\section*{Tilt-dislocation spacing from the miscuts of two bonded wafers}

Two (001) wafers of the same cubic crystal are bonded face to face. Each wafer has a small miscut, so its (001) planes are not quite parallel to its surface. The aim is to find the angle between the two sets of planes after bonding, and the spacing of the interface dislocations that take up this angle. Two routes lead to the answer. The first counts lattice planes. The second compares crystal axes and sums elastic fields. At each stop, cover the lines below and write down your prediction.

\subsection*{Conventions}

The bonded interface is the plane $z=0$, with $z$ pointing from the lower wafer 1 to the upper wafer 2. Let $\mathbf c_i$ be the unit normal of the (001) planes of wafer $i$, with its sign chosen so that \emph{both} normals have a positive $z$ component. With miscut $p_i$ and azimuth $\alpha_i$ in this common frame,
\begin{equation}
\mathbf c_i=(\sin p_i\cos\alpha_i,\ \sin p_i\sin\alpha_i,\ \cos p_i),\qquad \phi=\alpha_2-\alpha_1 .
\end{equation}
Angles in formulas are in radians. The tilt $p$ is the angle between $\mathbf c_1$ and $\mathbf c_2$. The dislocations form one family of straight, parallel, equally spaced lines in the interface. Each has the same component $b_n>0$ of its Burgers vector along the interface normal, and $D$ is the perpendicular distance between neighbouring lines.

\textbf{Stop and predict.} If $p_1=p_2$ and $\phi=0$, what is the tilt?

The two normals coincide, so $p=0$. Parallel miscuts cancel in this frame.

\textbf{Stop and predict.} Two identical wafers are inspected face up. In each, the outward (001) normal leans towards azimuth $\beta$, measured from the notch direction $x$. One wafer is then turned over about $x$ and placed on the other. Is $\phi$ zero?

Turning over about $x$ changes the signs of the $y$ and $z$ components. The outward normal of the upper wafer becomes $(\sin p_2\cos\beta,-\sin p_2\sin\beta,-\cos p_2)$. It points down, so the convention requires its negative:
\begin{equation}
\mathbf c_2=(-\sin p_2\cos\beta,\ \sin p_2\sin\beta,\ \cos p_2).
\end{equation}
This vector has azimuth $\alpha_2=\pi-\beta$, while $\alpha_1=\beta$. Hence
\begin{equation}
\phi=\pi-2\beta .
\end{equation}
Identical wafers cancel their miscuts when $\beta=\pi/2$, and add them when $\beta=0$.

\subsection*{Route 1: count the planes that end at the interface}

\textbf{Step 1: traces on the interface.} Let $d$ be the spacing of the (001) lattice planes, the same in both crystals. The planes of crystal $i$ satisfy $\mathbf c_i\cdot\mathbf r=md+\text{constant}$, with integer $m$. At $z=0$ the in-plane part of the normal remains:
\begin{equation}
\mathbf t_i\cdot\mathbf r=md+\text{constant},\qquad
\mathbf t_i=\sin p_i\,(\cos\alpha_i,\ \sin\alpha_i).
\end{equation}
The planes therefore meet the interface in parallel lines, their traces.

\textbf{Stop and predict.} You walk along a long vector $\mathbf V$ in the interface. How many traces of crystal $i$ do you cross, counted with sign?

The quantity $\mathbf t_i\cdot\mathbf r$ changes by $\mathbf t_i\cdot\mathbf V$, and each change by $d$ is one trace. To within one trace,
\begin{equation}
N_i=\frac{\mathbf t_i\cdot\mathbf V}{d}.
\end{equation}

\textbf{Step 2: compare the two sides.} Make a closed circuit. Go along $\mathbf V$ just below the interface, cross into the upper crystal, and return just above the interface. The net number of planes crossed is $N_1-N_2$. In a perfect crystal a closed circuit crosses each plane as often forwards as backwards, and the net number is zero.

\textbf{Stop and predict.} What does one enclosed dislocation add to the count?

The circuit around a dislocation fails to close in the perfect reference crystal by its Burgers vector $\mathbf b$. That vector crosses $\mathbf c_i\cdot\mathbf b/d$ planes. To leading order in the miscuts, $\mathbf c_i\cdot\mathbf b$ equals the component along $z$, so one dislocation accounts for $b_n/d$ planes. If $n$ dislocations of the same sign are enclosed,
\begin{equation}
n\,\frac{b_n}{d}=|N_2-N_1|=\frac{|(\mathbf t_2-\mathbf t_1)\cdot\mathbf V|}{d}.
\end{equation}
The plane spacing cancels:
\begin{equation}
n=\frac{|\mathbf q\cdot\mathbf V|}{b_n},\qquad \mathbf q=\mathbf t_2-\mathbf t_1 .
\end{equation}

\textbf{Step 3: read off direction and spacing.}

\textbf{Stop and predict.} Along which direction do the dislocation lines run?

A walk perpendicular to $\mathbf q$ meets no dislocations, so the lines are perpendicular to $\mathbf q$. A walk of length $L$ along $\mathbf q$ crosses them at right angles and meets $n=L/D$ of them. Therefore
\begin{equation}
\frac1D=\frac{|\mathbf q|}{b_n}.
\end{equation}
The length of $\mathbf q$ follows from the law of cosines:
\begin{equation}
|\mathbf q|^2=\sin^2p_1+\sin^2p_2-2\sin p_1\sin p_2\cos\phi .
\end{equation}
For small miscuts $\sin p_i\to p_i$. To this order the normals are $\mathbf c_i=\hat{\mathbf z}+\mathbf t_i$, so the angle between them is $|\mathbf t_2-\mathbf t_1|=|\mathbf q|$. The result is
\begin{equation}
\boxed{\,p=\sqrt{p_1^2+p_2^2-2p_1p_2\cos\phi}\,,\qquad D=\frac{b_n}{p}\,}
\end{equation}
for $p\neq0$. When $p=0$ the density $1/D$ vanishes and no tilt dislocations are required.

\textbf{Step 4: put in wafers.} Take (001) wafers of a model semiconductor with the diamond structure, each with a miscut of $0.2^\circ$. The cubic lattice parameter is assumed to be 0.54~nm. Let the Burgers vectors be of the type $\tfrac a2\langle101\rangle$ with a normal component $b_n=a/2$, which is 0.270~nm.

\textbf{Stop and predict.} How does the general formula simplify when $p_1=p_2=p_0$?

Since $1-\cos\phi=2\sin^2(\phi/2)$,
\begin{equation}
p=2p_0\left|\sin\frac{\phi}{2}\right|,\qquad
D=\frac{b_n}{2p_0|\sin(\phi/2)|}.
\end{equation}
As $\phi$ grows from zero to $\pi$, the tilt rises and the spacing falls. For the model wafers:

\begin{center}
\begin{tabular}{ccc}
$\phi$ (degrees) & $p$ (degrees) & $D$ (nm)\\
\hline
0 & 0 & no tilt dislocations\\
60 & 0.200 & 77.3\\
90 & 0.283 & 54.7\\
180 & 0.400 & 38.7
\end{tabular}
\end{center}

The plane count can be carried out with whole numbers. For $\phi=90^\circ$, walk 1~mm along $\mathbf q$ and round each trace count down to an integer. Here $d=a/2=b_n$, so each dislocation ends one plane. The walk length divided by the difference of the two counts is 54.7~nm, in agreement with the table.

\textbf{Stop and predict.} Two of these wafers, each with $\beta=30^\circ$, are joined by turning one over about the notch direction. What is the spacing?

With $\phi=\pi-2\beta$, the tilt is $2p_0|\cos\beta|$. This gives $p=0.346^\circ$ and $D=44.7$~nm.

Can aligning the azimuths make the dislocations arbitrarily sparse when the two miscuts differ? The plot shows the spacing $D$ from the boxed formula against $\phi$ for three values of $p_2$, with $p_1=0.2^\circ$ and $b_n=0.270$~nm held fixed. As $\phi$ decreases, $D$ keeps growing for equal miscuts, but for unequal ones it levels off towards $b_n/|p_1-p_2|$, because the difference of the miscuts remains as a tilt.

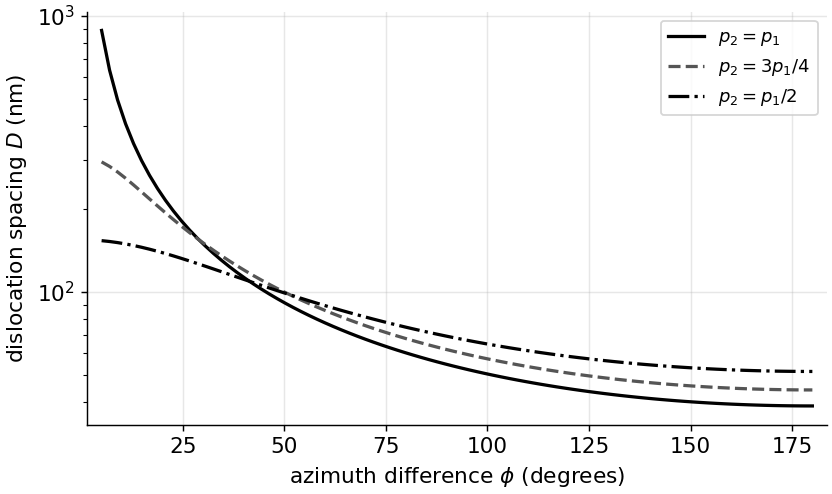

\subsection*{Route 2: compare axes, then sum elastic fields}

This route starts again from the normals $\mathbf c_1$ and $\mathbf c_2$ and uses no plane count.

\textbf{Step 1: the angle between the axes.} The scalar product of the two unit vectors is
\begin{equation}
\cos p=\cos p_1\cos p_2+\sin p_1\sin p_2\cos\phi .
\end{equation}

\textbf{Stop and predict.} To which order must you expand to find $p$?

The first-order terms vanish, so the second order is needed:
\begin{equation}
1-\frac{p^2}{2}=1-\frac{p_1^2}{2}-\frac{p_2^2}{2}+p_1p_2\cos\phi .
\end{equation}
Solving for $p$ gives
\begin{equation}
p=\sqrt{p_1^2+p_2^2-2p_1p_2\cos\phi}.
\end{equation}
For the model wafers at $\phi=90^\circ$, this value and the angle from the full scalar product differ by 1.0 parts per million.

The rotation that carries $\mathbf c_1$ into $\mathbf c_2$ by the shortest path has its axis along $\mathbf c_1\times\mathbf c_2$. The $z$ component of this product is $\sin p_1\sin p_2\sin\phi$, of second order. To first order the axis lies in the interface, which makes the rotation a tilt.

\textbf{Step 2: one dislocation.} Turn the in-plane axes so that $y$ lies along the tilt axis, and let the dislocation lines run along $y$. For an edge dislocation at the origin with Burgers vector $b_n\hat{\mathbf z}$, the Volterra solution for an infinite isotropic medium with Poisson ratio $\nu$ is
\begin{equation}
u_z=\frac{b_n}{2\pi}\left[\theta+\frac{xz}{2(1-\nu)r^2}\right],
\end{equation}
\begin{equation}
u_x=-\frac{b_n}{2\pi}\left[\frac{1-2\nu}{4(1-\nu)}\ln\frac{r^2}{r_0^2}+\frac{z^2-x^2}{4(1-\nu)r^2}\right].
\end{equation}
Here $r^2=x^2+z^2$, $\tan\theta=x/z$, and the constant length $r_0$ fixes a rigid shift. One turn around the line raises $\theta$ by $2\pi$ and $u_z$ by $b_n$.

\textbf{Stop and predict.} Will the local rotation of the lattice depend on $\nu$?

The rotation about $y$ is half the curl of the displacement. Differentiation gives
\begin{equation}
\omega_y=\frac12\left(\frac{\partial u_x}{\partial z}-\frac{\partial u_z}{\partial x}\right)
=-\frac{b_n}{2\pi}\,\frac{z}{x^2+z^2}.
\end{equation}
The Poisson ratio has cancelled.

\textbf{Step 3: the whole row.} Place identical dislocations at $x=mD$ for every integer $m$. In linear elasticity their fields add:
\begin{equation}
\omega_y=-\frac{b_n}{2\pi}\,G,\qquad
G=\sum_{m=-\infty}^{\infty}\frac{z}{(x-mD)^2+z^2}.
\end{equation}
Let $H$ be the companion sum with $x-mD$ in place of $z$ in the numerator, taken symmetrically in $m$. The partial-fraction series of the cotangent combines them:
\begin{equation}
H-iG=\sum_{m=-\infty}^{\infty}\frac{1}{x+iz-mD}
=\frac{\pi}{D}\cot\frac{\pi(x+iz)}{D}.
\end{equation}

\textbf{Stop and predict.} What happens to $G$ and $H$ far above the interface?

As $z\to+\infty$ the cotangent tends to $-i$, and as $z\to-\infty$ it tends to $+i$. Thus
\begin{equation}
G\to\pm\frac{\pi}{D},\quad H\to0,\quad
\omega_y\to\mp\frac{b_n}{2D}\qquad(z\to\pm\infty).
\end{equation}
The two crystals are rotated in opposite senses by equal amounts.

\textbf{Step 4: check that the far crystals are unstrained.} The shear strain of one dislocation is
\begin{equation}
\varepsilon_{xz}=\frac{b_n}{4\pi(1-\nu)}\,\frac{z(z^2-x^2)}{r^4}
=-\frac{b_n}{4\pi(1-\nu)}\,z\frac{\partial}{\partial z}\frac{z}{r^2}.
\end{equation}
Summed over the row, it is proportional to $z\,\partial G/\partial z$. The normal strains are combinations of $x/r^2$ and $xz^2/r^4=-\tfrac z2\,\partial(x/r^2)/\partial z$, so their sums involve $H$ and $z\,\partial H/\partial z$. The cotangent approaches its limits as $e^{-2\pi|z|/D}$, and therefore all these sums vanish far from the interface. What remains is a pure rotation on each side.

\textbf{Stop and predict.} Which condition now fixes $D$?

The difference between the two far rotations must equal the tilt between the wafers:
\begin{equation}
p=\frac{b_n}{2D}+\frac{b_n}{2D}=\frac{b_n}{D}
\quad\Longrightarrow\quad D=\frac{b_n}{p}.
\end{equation}
With $p$ from Step 1, this is the boxed result of Route 1.

\subsection*{What each route assumes}

\textbf{Both routes} take small miscuts, a flat interface, and a single family of straight, equally spaced lines with one value and one sign of $b_n$. Both take $\phi$ in the frame where the two normals point the same way. A twist of the upper crystal about $\mathbf c_2$ leaves $\mathbf c_2$ unchanged, so it alters neither $p$ nor the required density of $b_n$.

\textbf{Route 1} assumes that
\begin{itemize}
\item the (001) planes have the same spacing $d$ in both crystals and can be followed through good crystal on each side of the interface;
\item the walk is long enough for the rounding of the trace counts to drop out of the average;
\item $\mathbf c_i\cdot\mathbf b$ may be replaced by $b_n$. The two differ by at most $|\mathbf b|p_i$. For $\tfrac a2\langle101\rangle$ vectors $|\mathbf b|=\sqrt2\,b_n$, so the relative difference in the model wafers is at most 0.49 percent.
\end{itemize}
It uses no elastic constants and no law relating stress to strain.

\textbf{Route 2} assumes that
\begin{itemize}
\item both crystals form one linear, isotropic elastic medium, and the free outer surfaces are far enough away for the infinite-medium field to apply;
\item the row is infinite, and the crystals far from it are free of strain;
\item the tangential parts of the Burgers vectors sum to zero along the interface, so that the normal part can be treated by itself.
\end{itemize}
It uses no plane spacing $d$. The Poisson ratio enters the displacements and the strains near the interface, but drops out of the rotation and hence out of $D$.